# Bond energy from a pressurised circular blister

A plate of thickness $d$ is bonded to a rigid block except on a disc of radius $a$. A fluid admitted through the block lifts the plate off this disc. The energy released per unit area of newly opened bond is

$$G=\frac{3(1-\nu^2)\,p^2a^4}{32\,E\,d^3},$$

where $p$ is the pressure difference across the plate, $E$ its Young modulus and $\nu$ its Poisson ratio. The derivation finds the deflected shape, then the energy of plate and pressure source, and then the change of that energy when the disc widens.

## 1. Premises and conventions

1. The plate is homogeneous, isotropic and linearly elastic, and is free of stress when $p=0$.
2. The plate is thin, $d\ll a$, and its slopes are small. Normals to the mid-plane stay straight and normal to it, and the stress normal to the plate is left out of the elastic energy (Kirchhoff theory).
3. The deflection is small compared with $d$, and stretching of the mid-plane is left out. Section 6 derives a bound on the resulting error.
4. The block is rigid. The bonded part of the plate, $r>a$, does not move.
5. The pressure inside the blister exceeds the pressure outside by the uniform amount $p$. The deflection $w(r)$ is counted positive away from the block.
6. The bond front is a circle and stays one. It advances quasi-statically and at constant temperature, and the opening of the bond is the sole sink of energy.

The bond energy $W$ is the energy needed to open unit area of the bonded interface. If opening creates two equal surfaces of energy $\gamma$ each, and the bonded interface has no excess energy, then $W=2\gamma$. Primes denote derivatives with respect to $r$.

## 2. Bending energy

By premise 2, a point at height $z$ above the mid-plane has the radial displacement $-zw'$. The radial and circumferential strains are therefore

$$\varepsilon_r=-z\,w'',\qquad \varepsilon_\theta=-z\,\frac{w'}{r}.$$

By axial symmetry there is no in-plane shear strain. With zero stress normal to the plate, the elastic energy per unit volume is

$$\frac{E}{2(1-\nu^2)}\left(\varepsilon_r^2+\varepsilon_\theta^2+2\nu\,\varepsilon_r\varepsilon_\theta\right).$$

Integration over the thickness uses $\int_{-d/2}^{d/2}z^2\,dz=d^3/12$. It yields the energy per unit area

$$\frac{D}{2}\left[w''^2+\frac{w'^2}{r^2}+2\nu\,\frac{w'w''}{r}\right],\qquad D=\frac{E\,d^3}{12(1-\nu^2)},$$

where $D$ is the bending stiffness. Let

$$Lw=\frac1r\,(r\,w')'=w''+\frac{w'}{r}.$$

The bracket equals $(Lw)^2-2(1-\nu)w'w''/r$. Integrated over the disc, the second part contributes

$$-\pi D\,(1-\nu)\int_0^a 2w'w''\,dr=-\pi D\,(1-\nu)\left[w'^2\right]_0^a.$$

This vanishes for two reasons. A smooth axisymmetric shape has $w'(0)=0$. At the front the plate joins a flat, fixed part, and a jump in slope would require infinite bending energy, so that

$$w(a)=0,\qquad w'(a)=0.$$

The bending energy of the blister is thus

$$U=\pi D\int_0^a (Lw)^2\,r\,dr.$$

## 3. Deflected shape

The pressure does the work $pV$ when the plate sweeps out the volume $V=2\pi\int_0^a w\,r\,dr$ at constant $p$. The total energy of plate and pressure source is, up to a constant,

$$\Pi=U-pV.$$

In equilibrium $\Pi$ is stationary. Replace $w$ by $w+\eta$, where $\eta$ is smooth and satisfies $\eta(a)=\eta'(a)=0$. The part of the change that is linear in $\eta$ must vanish:

$$2\pi\int_0^a\left(D\,Lw\,L\eta-p\,\eta\right)r\,dr=0. \tag{1}$$

Two integrations by parts give

$$\int_0^a Lw\,L\eta\;r\,dr=\Big[r\,\eta'\,Lw-r\,\eta\,(Lw)'\Big]_0^a+\int_0^a \eta\,L(Lw)\,r\,dr.$$

The boundary terms vanish at $r=a$ through the conditions on $\eta$, and at $r=0$ through the factor $r$ and the smoothness of $w$. As $\eta$ is otherwise arbitrary,

$$D\,L(Lw)=p.$$

The part quadratic in $\eta$ is $\pi D\int_0^a(L\eta)^2r\,dr\ge0$, so the stationary shape is a minimum of $\Pi$.

Multiplication of the plate equation by $r$ and integration from the centre gives $r(Lw)'=pr^2/(2D)$. The integration constant is zero because $Lw$ is smooth at $r=0$. A further integration gives

$$Lw=\frac{p\,r^2}{4D}+C.$$

Since $r\,Lw=(rw')'$, multiplication by $r$ and integration from the centre yield

$$w'=\frac{p\,r^3}{16D}+\frac{C\,r}{2}.$$

The condition $w'(a)=0$ fixes $C=-pa^2/(8D)$, hence

$$w'=-\frac{p\,r\,(a^2-r^2)}{16D}.$$

Integration with $w(a)=0$ gives the shape and the central deflection $w_0=w(0)$:

$$w(r)=\frac{p\,(a^2-r^2)^2}{64D}=w_0\left(1-\frac{r^2}{a^2}\right)^2,\qquad w_0=\frac{p\,a^4}{64D}. \tag{2}$$

## 4. Energy release rate

The swept volume follows from (2) with the substitution $s=r^2/a^2$:

$$V=\pi a^2w_0\int_0^1(1-s)^2\,ds=\frac{\pi a^2w_0}{3}.$$

The bending energy needs no new integral. The equilibrium shape itself satisfies the conditions placed on $\eta$, so $\eta=w$ is admissible in (1). This choice gives $2U-pV=0$, or

$$U=\tfrac12\,pV.$$

The total energy at equilibrium is therefore

$$\Pi=U-pV=-\tfrac12\,pV=-\frac{\pi a^2\,p\,w_0}{6}.$$

At fixed pressure $w_0\propto a^4$, and so $\Pi\propto a^6$. When the radius grows by $da$, the opened area is $2\pi a\,da$. The energy released per unit opened area is

$$G=-\frac{1}{2\pi a}\left(\frac{\partial \Pi}{\partial a}\right)_p=\frac{1}{2\pi a}\cdot\frac6a\cdot\frac{\pi a^2\,p\,w_0}{6}=\frac{p\,w_0}{2}. \tag{3}$$

Insertion of $w_0$ from (2), and then of $D$, gives

$$G=\frac{p^2a^4}{128\,D}=\frac{3(1-\nu^2)\,p^2a^4}{32\,E\,d^3}. \tag{4}$$

**Independence of the loading.** Suppose that the swept volume is held fixed while the front advances. The source then does no work, and the released energy comes from $U$ alone. From (2) and the expression for $V$, the pressure at given volume is proportional to $Va^{-6}$. Hence $U=\tfrac12pV\propto V^2a^{-6}$, and

$$-\frac{1}{2\pi a}\left(\frac{\partial U}{\partial a}\right)_V=\frac{1}{2\pi a}\cdot\frac{6U}{a}.$$

At fixed pressure $-\Pi=U\propto a^6$, which gives the same expression. Equation (4) thus holds at the current values of $p$ and $a$ for both kinds of loading.

**Relation to the edge curvature.** Differentiation of $w'$ gives $w''(a)=pa^2/(8D)$. Since $w'(a)=0$, the bending energy per unit area just inside the front is

$$\tfrac12D\,w''(a)^2=\frac{p^2a^4}{128D}=G.$$

The energy release rate equals the bending energy density at the clamped edge.

## 5. From pressure to bond energy

An advance that opens the area $dA$ releases $G\,dA$ and consumes $W\,dA$. By premise 6, quasi-static advance requires $G=W$. If the front of a blister of radius $a$ starts to move at the pressure $p_c$, then

$$W=\frac{3(1-\nu^2)\,p_c^2a^4}{32\,E\,d^3}=\frac{p_c\,w_0}{2}, \tag{5}$$

with $w_0$ taken at $p_c$. The second form contains neither the elastic constants nor the thickness. It requires the central deflection at onset in addition to the pressure.

For uniform $W$, the course of the advance depends on what is held fixed:

- **Fixed pressure.** Here $G\propto a^4$. After a small advance from $G=W$, the release rate exceeds $W$, and the advance is unstable.
- **Fixed volume.** Here $p\propto Va^{-6}$, so that $G\propto p^2a^4\propto V^2a^{-8}$. After a small advance $G$ lies below $W$, and the front stops until more fluid is supplied.

Consider an incompressible fluid injected slowly through a rigid feed line. Before onset $a$ is constant and $p$ rises in proportion to $V$. During the advance $G=W$ keeps $pa^2$ constant, while $V^2a^{-8}$ is constant too. This gives $a\propto V^{1/4}$ and $p\propto V^{-1/2}$. The pressure therefore passes through its maximum at onset, and this maximum is the $p_c$ of equation (5) for the initial radius.

At fixed pressure the release rate rises above $W$ as the front advances, whereas at fixed volume it falls below $W$. The figure shows this as $G/W$ against $a/a_0$, where $a_0$ is the radius at onset; both curves start from $G=W$, with $W$ and the properties of the plate held fixed.

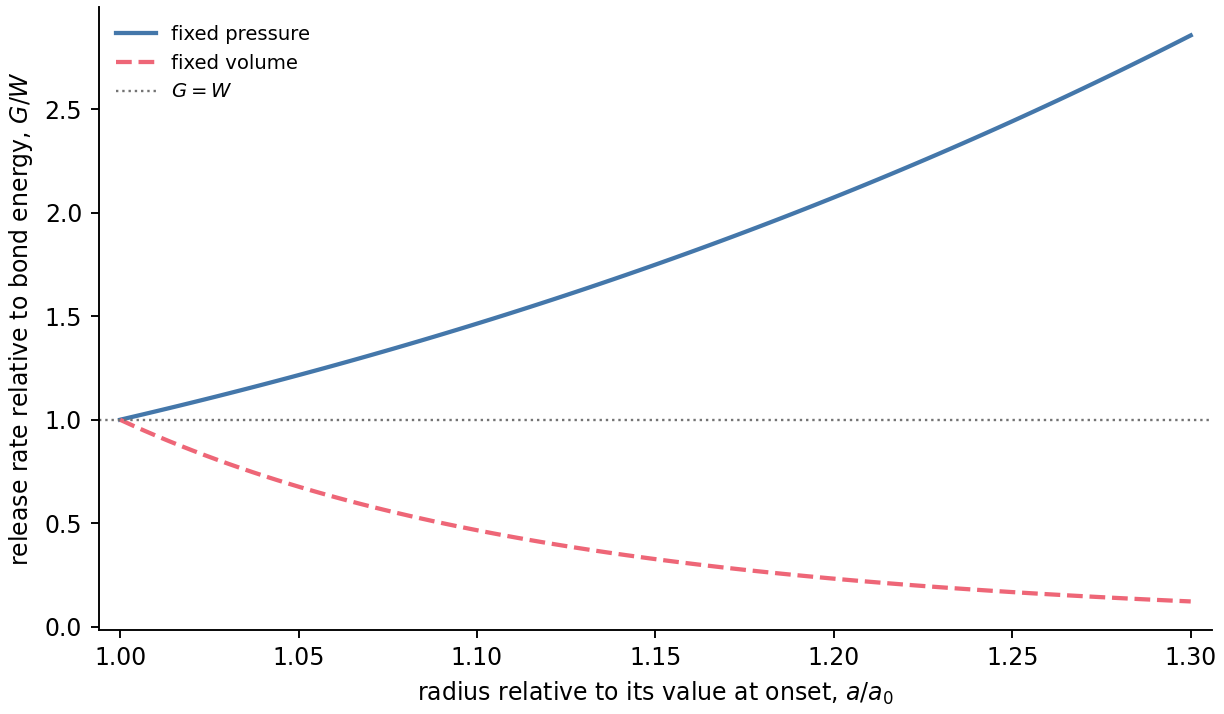

## 6. Error from mid-plane stretching

Let $u(r)$ be the radial displacement of the mid-plane, with $u(a)=0$ at the bonded edge. For small slopes the mid-plane strains are $u'+\tfrac12w'^2$ and $u/r$. They add to $\Pi$ a stretching energy, which is non-negative. Let $S$ be its minimum over $u$ for the shape (2). The total energy is itself a minimum over $w$, so a small change of shape alters it in second order. To leading order in $w_0/d$, the total energy is thus $-U+S$, with $w_0$ and $U$ as in Sections 3 and 4.

An upper bound on $S$ follows from the admissible choice $u=0$. The circumferential strain is then zero, and

$$S\le\frac{\pi E d}{1-\nu^2}\int_0^a\left(\tfrac12w'^2\right)^2r\,dr .$$

From (2), $w'=-4w_0\,(r/a)(1-r^2/a^2)/a$. With $s=r^2/a^2$ the integral becomes

$$\int_0^a\frac{w'^4}{4}\,r\,dr=\frac{32\,w_0^4}{a^2}\int_0^1s^2(1-s)^4\,ds=\frac{32\,w_0^4}{105\,a^2}.$$

The prefactor satisfies $Ed/(1-\nu^2)=12D/d^2$. The bending energy is $U=\pi a^2pw_0/6=32\pi Dw_0^2/(3a^2)$, because $p=64Dw_0/a^4$. The quotient is

$$\frac SU\le\frac{12}{35}\left(\frac{w_0}{d}\right)^2 .$$

The choice of units $r\propto a$, $w\propto w_0$ and $u\propto w_0^2/a$ removes all lengths from the minimisation over $u$. Hence $S=c\,(w_0/d)^2\,U$, where $c$ depends on $\nu$ alone and $0\le c\le 12/35$. At fixed pressure $U\propto a^6$ and $w_0^2\propto a^8$, so $S\propto a^{14}$. Differentiation of $-U+S$ with respect to $a$ multiplies the relative correction by $14/6=7/3$:

$$G_{\text{with stretching}}=G\left[1-\frac{7c}{3}\left(\frac{w_0}{d}\right)^2\right],\qquad 0\le\frac{7c}{3}\le\frac45. \tag{6}$$

To this order, equation (4) overestimates the release rate by at most the fraction $\tfrac45(w_0/d)^2$ of its value.

## 7. Numerical illustration

Consider a model of a fused silica plate of thickness 200 µm bonded to a thick silica block, with the block treated as rigid. The plate has an assumed Young modulus of 70 GPa and an assumed Poisson ratio of 0.2. The unbonded disc has a radius of 5 mm, so that $a/d=$ 25. The front is taken to start moving at a pressure difference of 70 kPa.

The bending stiffness is

$D=\dfrac{Ed^3}{12(1-\nu^2)}=$ 0.0486 N m.

Equation (2) then gives the central deflection at onset,

$w_0=\dfrac{p_c\,a^4}{64D}=$ 14.1 µm.

The ratio $w_0/d$ is 0.0703, which is below one tenth. By (6), stretching lowers the release rate by at most 0.40 % to leading order. Equation (5) gives the bond energy of the model,

$W=\dfrac{3(1-\nu^2)\,p_c^2a^4}{32\,E\,d^3}=$ 0.492 J/m².

For a bonded interface without excess energy, $W=2\gamma$ gives a surface energy $\gamma$ of 0.246 J/m² for each of the two surfaces.